# Reading a hidden (71,64) code from its miscorrections

## The memory and its model

A model low-power DRAM stores each 64-bit data word in 71 cells, seven of which hold check bits. The check cells cannot be read, and every word is decoded on the die before it is delivered. The problem is to infer columns of the code, and the raw failure probability of a cell, from decoded data. The premises are these.

1. The code is systematic and single-error-correcting (SEC). With arithmetic modulo 2, its parity-check matrix is $H=[P\,|\,I_7]$, and a data word $d$ is stored with the check bits $Pd$. The 64 columns $p_i$ of $P$ are distinct, and each has at least two ones.
2. The decoder forms the syndrome $s=He$, where $e$ marks the failed cells. If $s$ equals a column of $H$, it flips the corresponding bit. Otherwise it leaves the word as it is.
3. In all 71 cells a logical 1 is the charged state. During a pause in refresh, each charged cell discharges independently with the same unknown probability $q$, where $0<q<1/2$. A discharged cell stays discharged.

The **support** $S_i$ is the set of rows in which $p_i$ has a one, and the **weight** $w_i$ is the number of these rows. **Pattern $i$** is the data word with a 1 at bit $i$ and zeros elsewhere. If another data bit $j\ne i$ then reads 1, the decoder must have flipped it, because its cell was never charged. This event is a **miscorrection** at $j$.

## The data

Seven data bits, named A to G, are tested. Each pattern is written into 10⁷ different words, refresh is paused for 30 s at 80 °C, and each word is read once. Call this number of words $N$. Miscorrections at $j$ are sorted into two counts:

- $K$, the number of words in which bit $i$ has kept its 1;
- $L$, the number of words in which bit $i$ has lost its 1.

The counts were made for the exercise, with counting scatter, and are recorded as whole numbers. We treat them as independent Poisson variables, so each has a variance equal to its mean. Errors are propagated to first order.

| Pattern $i$ | Miscorrected bit $j$ | $K$ | $L$ |
|---|---|---|---|
| A | B | 71 | 3812 |
| A | C | 85 | 3731 |
| A | D | 3790 | 79 |
| A | E | 3702 | 68 |
| A | F | 3826 | 82 |
| B | D | 3871 | 3779 |
| B | E | 3815 | 3918 |
| C | D | 3790 | 3866 |
| G | B | 83 | 69 |
| G | D | 3655 | 1 |
| G | E | 3741 | 3 |

Every other ordered pair among these seven bits gave $K=L=0$. Miscorrections at the remaining data bits are not listed. The unknowns are the seven supports and $q$.

## Step 1. Which miscorrections are possible?

> **Predict.** Under pattern $i$, which cells can fail, and which syndromes can their failures produce?

The check bits of pattern $i$ are $p_i$. The charged cells are therefore data cell $i$ and the $w_i$ check cells in $S_i$. Let $T\subseteq S_i$ be the set of check cells that fail.

If the data cell survives, the syndrome has support $T$. If it fails, $p_i$ is added modulo 2, and the syndrome has support $S_i\setminus T$. In both cases the support lies inside $S_i$. Conversely, every subset of $S_i$ is produced by a suitable $T$, with nonzero probability.

The decoder flips bit $j$ when the syndrome is $p_j$. This proves the **containment rule**: for $j\ne i$,

$$\text{pattern } i \text{ can miscorrect bit } j \iff S_j\subseteq S_i .$$

Since the columns are distinct, the containment is strict. Each line of the data table thus says that one support lies strictly inside another.

## Step 2. How often does each occur?

> **Predict.** How many different sets of failed cells give the syndrome $p_j$? Can the decoded word tell them apart?

There are two. In the first, the data cell survives and $T=S_j$. In the second, the data cell fails and $T=S_i\setminus S_j$. The decoder flips $j$ and leaves bit $i$ alone, so the first set feeds $K$ and the second feeds $L$.

Define

$$a=w_j,\qquad b=w_i+1-w_j .$$

Of the $a+b$ charged cells, $a$ fail in the first set and $b$ fail in the second. The mean counts are

$$\bar K=Nq^a(1-q)^b,\qquad \bar L=Nq^b(1-q)^a. \tag{1}$$

Premise 1 gives $a\ge2$, strict containment gives $b\ge2$, and seven rows give $a+b\le8$. With the abbreviations $u=q(1-q)$ and $x=q/(1-q)$, for which $0<u<x<1$, the product and ratio of the means are

$$\frac{\bar K\bar L}{N^2}=u^{a+b},\qquad \frac{\bar K}{\bar L}=x^{a-b}. \tag{2}$$

## Step 3. Calibrate on one pair

> **Predict.** The pair (A, D) supplies two counts for three unknowns, $a$, $b$ and $q$. What makes a solution possible?

Two of the unknowns are bounded integers, so the candidates can be listed. For this pair $K$ exceeds $L$, and since $x<1$, equation (2) requires $a<b$. Six candidates remain. For each, the ratio of the counts fixes $x$, and equation (1) then predicts the size of $K$:

$$x=\left(\frac LK\right)^{1/(b-a)},\qquad K_{\rm pred}=\frac{Nx^a}{(1+x)^{a+b}} .$$

Measure the mismatch by $\rho=\ln(K_{\rm pred}/K)$. The logarithmic derivative of $K_{\rm pred}$ with respect to $x$ is $a-(a+b)q$, where $q=x/(1+x)$. Errors in the counts therefore give

$$\delta\rho=\gamma\frac{\delta L}{L}-(1+\gamma)\frac{\delta K}{K},\qquad \gamma=\frac{a-(a+b)q}{b-a},$$

and the variance is $\sigma_\rho^2=\gamma^2/L+(1+\gamma)^2/K$.

| $(a,b)$ | $x$ | $K_{\rm pred}$ | $\rho/\sigma_\rho$ |
|---|---|---|---|
| (2, 3) | 0.0208 | 3920 | 0.2 |
| (2, 4) | 0.144 | 9.28 × 10⁴ | 42.8 |
| (2, 5) | 0.275 | 1.38 × 10⁵ | 136.5 |
| (2, 6) | 0.380 | 1.10 × 10⁵ | 204.7 |
| (3, 4) | 0.0208 | 78.4 | -11.8 |
| (3, 5) | 0.144 | 1.02 × 10⁴ | 8.5 |

The candidate (2, 3) agrees within one standard deviation, and every other misses by more than eight. Hence $w_{\rm D}=2$ and $w_{\rm A}=4$.

Which candidate can match both the ratio and the size of the two counts? The plot shows $K_{\rm pred}$ against $L/K$ for all six, with $N$ fixed at 10⁷ words, and the pair (A, D) as a point at the ratio 0.0208 and the count 3790. The point lies on the curve for (2, 3), while at the same ratio the nearest rival, (3, 5), predicts a count 2.7 times as large.

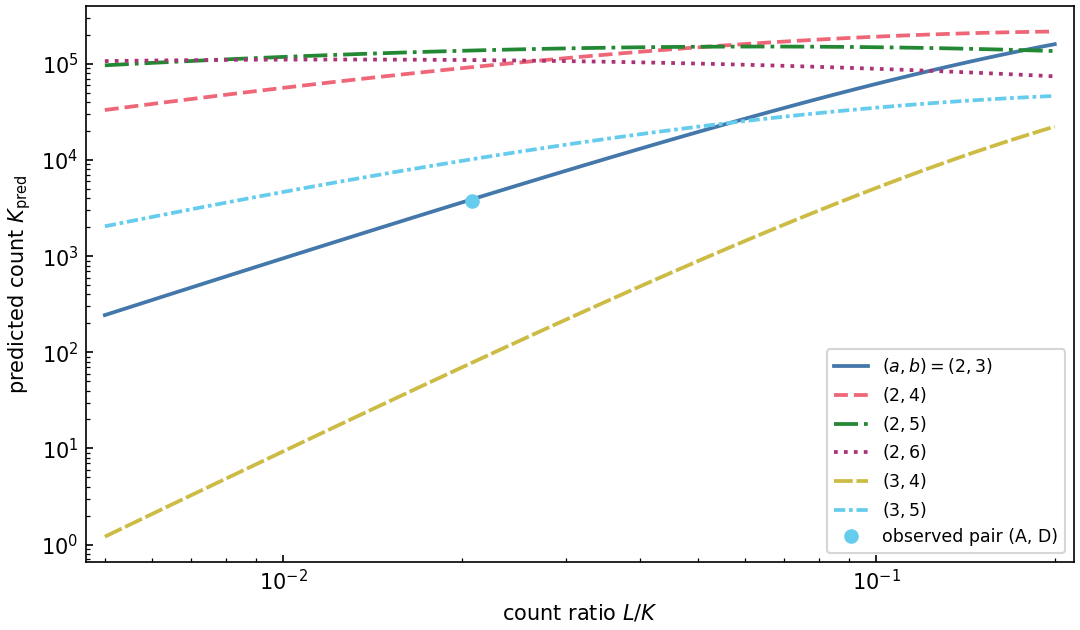

For these exponents, equation (1) gives $\bar K+\bar L=Nu^2$. The pair then yields $u=\sqrt{(K+L)/N}$, equal to 0.01967. The root of $u=q(1-q)$ below one half is a first estimate of $q$, namely 0.0201.

## Step 4. Weigh the other columns

> **Predict.** With $u$ and $x$ known, can one pair of counts give both of its weights? Will the scatter spoil the rounding to integers?

Take logarithms in equation (2) and insert the observed counts:

$$a+b=\frac{\ln(KL/N^2)}{\ln u},\qquad a-b=\frac{\ln(K/L)}{\ln x}.$$

Then $w_i=a+b-1$, and $w_j=a$ is half the sum of the two expressions.

| Pair $(i,j)$ | Estimate of $w_i$ | Estimate of $w_j$ |
|---|---|---|
| (A, B) | 4.02 | 3.02 |
| (A, C) | 3.98 | 2.98 |
| (A, E) | 4.04 | 2.01 |
| (A, F) | 3.98 | 2.00 |
| (G, B) | 5.00 | 2.98 |

Errors enter through the counts and through the calibration:

$$\delta(a+b)=\frac{\delta K/K+\delta L/L-(a+b)\,\delta\ln u}{\ln u},$$

$$\delta(a-b)=\frac{\delta K/K-\delta L/L-(a-b)\,\delta\ln x}{\ln x}.$$

Here $\delta\ln u=(1-2q)\,\delta\ln x$. Step 3 gives $\ln u$ a standard deviation of $1/(2\sqrt{K_{\rm AD}+L_{\rm AD}})$, and division by $1-2q$ gives $\sigma_{\ln x}$, equal to 0.0084.

Now use $|\ln u|>|\ln x|$ and $|a-b|<a+b$, together with the fact that the standard deviation of a sum is at most the sum of the standard deviations. For either weight,

$$\sigma_w\le\frac{\sqrt{1/K+1/L}+(a+b)\,\sigma_{\ln x}}{|\ln x|}.$$

Among the five pairs this bound is largest for (G, B), where it is 0.055. Rounding to a wrong integer needs an error of one half, more than eight times as much. We therefore take weight 5 for G, weight 4 for A, weight 3 for B and C, and weight 2 for D, E and F.

> **Predict.** The pairs (B, D), (B, E) and (C, D) have not been used. What should their six counts be?

Each of these pairs has $a=b=2$, so each count has the mean $Nu^2$, which Step 3 estimated as 3869. The six counts run from 3779 to 3918. The difference between a count and this estimate has a standard deviation of $\sqrt{2Nu^2}$, or 88, and all six differences are within two standard deviations.

## Step 5. Assemble the supports

> **Predict.** Can any decoded data reveal which check cell is the first row of $H$?

They cannot. Permuting the rows of $P$ permutes the check cells and the syndrome bits together. All check cells have the same $q$, so the probability of every decoded word is unchanged. The supports can be inferred up to this relabelling, and we are free to number the rows as we meet them.

> **Predict.** Start from $S_{\rm A}=\{1,2,3,4\}$ and use both the listed and the absent pairs. Which support must F have?

- B and C are distinct three-element subsets of $S_{\rm A}$, so they share two rows. Number the rows so that $S_{\rm B}=\{1,2,3\}$ and $S_{\rm C}=\{1,2,4\}$.
- D has weight 2 and lies inside both, so $S_{\rm D}=\{1,2\}$.
- E lies inside B but not inside C, so it contains row 3 and one of rows 1 and 2. These two rows are still interchangeable, and we choose $S_{\rm E}=\{1,3\}$.
- F lies inside A. It is not inside B, so it contains row 4. It is not inside C, so it contains row 3. Thus $S_{\rm F}=\{3,4\}$.
- G contains B but not F, so it contains rows 1, 2 and 3 and lacks row 4. Its weight requires two more rows, which we number 5 and 6: $S_{\rm G}=\{1,2,3,5,6\}$.

Every choice made was a numbering of rows. The seven columns are therefore determined up to that numbering, and their containments are the eleven listed pairs and no others.

## Step 6. Refine the failure probability

> **Predict.** With the weights known, all counts can be pooled. If their total is wrong by one percent, by how much is $q$ wrong?

Add equation (1) over the table. Each of the five pairs of pattern A contributes $Nu^2$. Each of the three pairs of patterns B and C contributes $2Nu^2$. The pair (G, B) contributes $2Nu^3$. The pairs (G, D) and (G, E) each contribute $Nu^2[q^2+(1-q)^2]=Nu^2(1-2u)$. The mean of the total count $M$ is

$$\bar M=Nu^2(13-2u). \tag{3}$$

Since $du/dq=1-2q$, its logarithmic slope is

$$\eta=\frac{d\ln\bar M}{d\ln q}=\frac{(26-6u)(1-2q)}{(13-2u)(1-q)} .$$

This is positive for $0<q<1/2$, so equation (3) has at most one root there. Errors carry through as

$$\frac{\delta q}{q}=\frac1\eta\left(\frac{\delta M}{M}-\frac{\delta N}{N}\right).$$

The observed total is 49837, and at the root $\eta$ is 1.96. An excess of one percent in $M$ raises $q$ by 0.51 percent of its value, and the same excess in the recorded $N$ lowers it by as much.

With $N$ known, the Poisson scatter gives $\sigma_q/q=1/(\eta\sqrt M)$. The model cell's probability of discharging during this pause at 80 °C is therefore

**$q$ = (2.001 ± 0.005) %.**

## Step 7. Can the zeros be trusted?

> **Predict.** Step 5 read a zero count as the absence of containment. Which true containment is the most likely to leave no count?

Under the premises, a single miscorrection proves a containment, whereas a true containment goes unseen with the Poisson probability $\exp[-(\bar K+\bar L)]$. The inequality of the arithmetic and geometric means, with equation (2), gives

$$\bar K+\bar L\ge2\sqrt{\bar K\bar L}=2Nu^{(w_i+1)/2},$$

with equality when $a=b$.

The seven tested columns have $w_i\le5$, and their weights were obtained from nonzero counts. Any containment among them has a mean total of at least $2Nu^3$, which is 151. The probability of missing a given one is at most 3 × 10⁻⁶⁶.

The remaining columns may have weights up to 7. The bound is lowest for $w_i=7$ and is reached when $w_j=4$, where both routes to a miscorrection need four failures. The mean total is then $2Nu^4$, or 2.96, and such a containment would be missed with a probability of 5.2 %.

The whole code has 4032 ordered pairs of data bits; call this number $n_p$. By the union bound, the probability of missing any containment is at most $n_p\exp(-2Nu^4)$. It is held below a chosen risk $\varepsilon$ if

$$N\ge\frac{\ln(n_p/\varepsilon)}{2u^4}.$$

At the inferred $q$ and a risk of 0.001, about 5.1 × 10⁷ words for each of the 64 patterns suffice to reveal every containment among the data columns of the code.